# Pressure-driven slurry flow over a ridged polishing pad

## Problem

A moulded pad carries parallel ridges and faces a smooth, flat wafer. Pad and wafer are at rest, and slurry is driven through the gap by pressure alone. The ridges run along $y$, and the local gap is

$$H(x)=h+a\cos\frac{2\pi x}{\lambda}.$$

The data of this model system are:

| Quantity | Symbol | Value |
|---|---|---|
| Mean gap | $h$ | 20 µm |
| Ridge amplitude (half of peak to valley) | $a$ | 4 µm |
| Ridge pitch | $\lambda$ | 400 µm |
| Slurry viscosity (assumed) | $\eta$ | 1.5 mPa s |
| Mean pressure drop per length | $G$ | 100 kPa/m |

Find:

1. the pressure-flow factors along and across the ridges, and the factor of a conditioned pad with isotropic roughness of the same rms height and mean gap;
2. the volume flow per unit width in each of these three cases;
3. the size and direction of the flow when the mean pressure falls in a direction 45° from the ridges;
4. the error of the small-roughness formula for flow across these ridges.

**Premises.** The slurry is Newtonian with constant density and viscosity, it does not slip at the walls, and its inertia is neglected. The pad is rigid and does not touch the wafer. The gap varies slowly enough for the lubrication equation to hold; the steepest ridge slope here is $2\pi a/\lambda$ = 0.063.

**Convention.** The pressure-flow factor $\phi$ is the mean flow per unit width, taken along the mean pressure drop, divided by the flow $q_0$ through a smooth gap of the same $h$ under the same $G$.

## Solution

### Step 1: Set up the flow equation

The local flow per unit width and the conservation of volume are

$$\mathbf q=-\frac{H^3}{12\eta}\nabla p,\qquad \nabla\cdot\mathbf q=0.$$

For a smooth gap this gives

$$q_0=\frac{h^3G}{12\eta}.$$

Write $H=h+\delta$, where $\langle\delta\rangle=0$, $\langle\delta^2\rangle=s^2$ and the brackets denote an area average. Let the roughness be symmetric, so that $\delta$ and $-\delta$ have the same statistics. Odd powers of the roughness then drop out of the mean flow.

To treat ridges and isotropic roughness together, build $\delta$ from waves with distinct wavevectors, no two of them opposite:

$$\delta=\sum_j a_j\cos(\mathbf k_j\cdot\mathbf r+\alpha_j),\qquad s^2=\sum_j s_j^2,\qquad s_j^2=\frac{a_j^2}{2}.$$

### Step 2: Find how the roughness disturbs the pressure

Write $\nabla p=-\mathbf G+\nabla p_1+\dots$, where $\mathbf G$ points along the mean pressure drop. The corrections have zero mean gradient because $\mathbf G$ is held fixed. To first order in $\delta$, conservation of volume requires

$$h^3\nabla^2p_1=3h^2\,\mathbf G\cdot\nabla\delta.$$

Its solution is

$$p_1=\sum_j\frac{3a_j(\mathbf G\cdot\mathbf k_j)}{h\,k_j^2}\sin(\mathbf k_j\cdot\mathbf r+\alpha_j).$$

### Step 3: Average the flow

To second order, the mean flow is

$$12\eta\langle\mathbf q\rangle=\langle H^3\rangle\mathbf G-3h^2\langle\delta\,\nabla p_1\rangle.$$

The second-order pressure correction enters only as $h^3\langle\nabla p_2\rangle$, which is zero. Symmetry gives $\langle H^3\rangle=h^3+3hs^2$. Products of different waves average to zero, while each squared cosine averages to $1/2$. With the unit vectors $\mathbf n_j=\mathbf k_j/k_j$,

$$\langle\mathbf q\rangle=\frac{h^3}{12\eta}\left[\left(1+\frac{3s^2}{h^2}\right)\mathbf G-\frac{9}{h^2}\sum_j s_j^2\,\mathbf n_j(\mathbf n_j\cdot\mathbf G)\right].$$

The first correction is the gain from the cubic dependence on gap. The second is the loss caused by the pressure disturbance. Only the directions of the waves enter, so the ridge pitch cancels.

Three cases follow:

- **Along ridges:** $\mathbf n\cdot\mathbf G=0$, so the loss vanishes and $\phi_\parallel=1+3s^2/h^2$.
- **Across ridges:** $\mathbf n$ is parallel to $\mathbf G$, so $\phi_\perp=1+(3-9)s^2/h^2=1-6s^2/h^2$.
- **Isotropic roughness:** the wave directions are evenly spread, so the sum is $s^2\mathbf G/2$ and $\phi_{\rm iso}=1+\left(3-\tfrac92\right)s^2/h^2=1-\tfrac32 s^2/h^2$.

### Step 4: Insert the ridge dimensions

For a cosine profile,

$$s=\frac{a}{\sqrt2}.$$

Hence $s$ = 4 µm/√2 = 2.83 µm. Dividing by the mean gap of 20 µm and squaring gives $s^2/h^2$ = 0.0200, a pure number.

The smooth-gap flow is

$q_0$ = (20 µm)³ × (100 kPa/m) / (12 × 1.5 mPa s) = 0.0444 mm²/s.

The unit mm²/s means mm³/s for each millimetre of width. Multiplying $q_0$ by each factor answers parts 1 and 2:

| Case | Flow factor | Flow per unit width |
|---|---|---|
| Along ridges | 1.06 | 0.0471 mm²/s |
| Across ridges | 0.880 | 0.0391 mm²/s |
| Isotropic pad | 0.970 | 0.0431 mm²/s |

The same pressure drop per length therefore drives 1.20 times as much slurry along the ridges as across them.

### Step 5: Turn the pressure drop

Let $\psi$ be the angle between $\mathbf G$ and the ridges. The two flow components are

$$q_x=q_0\phi_\perp\sin\psi,\qquad q_y=q_0\phi_\parallel\cos\psi.$$

At $\psi$ = 45° they are

- $q_x$ = 0.0277 mm²/s across the ridges;
- $q_y$ = 0.0333 mm²/s along the ridges.

The size of the mean flow is $\sqrt{q_x^2+q_y^2}$ = 0.0433 mm²/s. Its angle $\chi$ from the ridges follows from

$$\tan\chi=\frac{q_x}{q_y}=\frac{\phi_\perp}{\phi_\parallel}\tan\psi.$$

This gives $\chi$ = 39.7°. The ridges turn the mean flow by 5.3° towards their own direction.

The flow component along $\mathbf G$ is $q_0(\phi_\perp\sin^2\psi+\phi_\parallel\cos^2\psi)$. At this angle both squares are $1/2$, and the component equals the isotropic result, 0.0431 mm²/s. The isotropic pad has no sideways component, whereas the ridged pad does.

### Step 6: Check the flow across the ridges

For flow across the ridges, conservation of volume makes $q_x$ the same at every $x$. The pressure drop per length is then $12\eta q_x/H^3$. Averaging it over one pitch gives

$$G=12\eta q_x\langle H^{-3}\rangle,\qquad \phi_\perp=\frac{1}{h^3\langle H^{-3}\rangle}.$$

This expression needs no small-roughness expansion. With $\varepsilon=a/h$ and phase $t=2\pi x/\lambda$,

$$\phi_\perp=\left[\frac1{2\pi}\int_0^{2\pi}\frac{dt}{(1+\varepsilon\cos t)^3}\right]^{-1}.$$

At $\varepsilon$ = 0.200, the integral gives $\phi_\perp$ = 0.8853, compared with 0.8800 from the small-roughness formula. The formula is low by 0.60 %.

Expanding the integrand to second order gives $h^3\langle H^{-3}\rangle=1+3\varepsilon^2=1+6s^2/h^2$. Its reciprocal to the same order is $1-6s^2/h^2$, which confirms the across-ridge factor by a separate route.

How far can the small-roughness formula be trusted as the ridges grow? The plot shows $\phi_\perp$ for the cosine profile against $\varepsilon=a/h$, once from the full integral and once from the formula, $1-6s^2/h^2=1-3\varepsilon^2$. The curves are still close at this pad's $\varepsilon$ = 0.200, but then they separate, and the formula falls to zero at $\varepsilon$ = 0.577, where the full integral still gives a flow factor of 0.31.

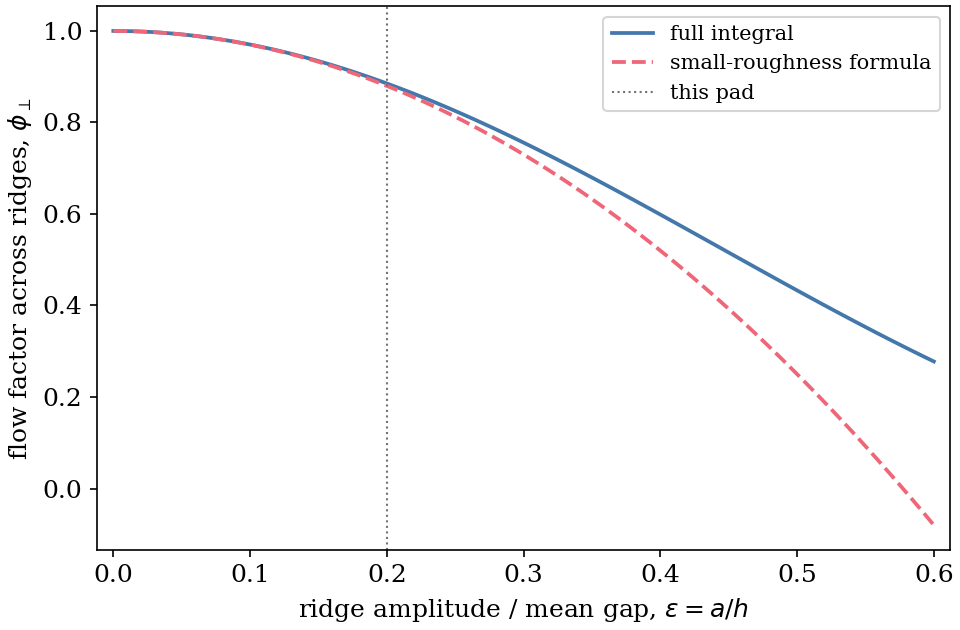

For flow along the ridges, a uniform pressure gradient satisfies the flow equation. The factor is therefore $\langle H^3\rangle/h^3=1+3\varepsilon^2/2=1+3s^2/h^2$, with no higher terms for this cosine profile.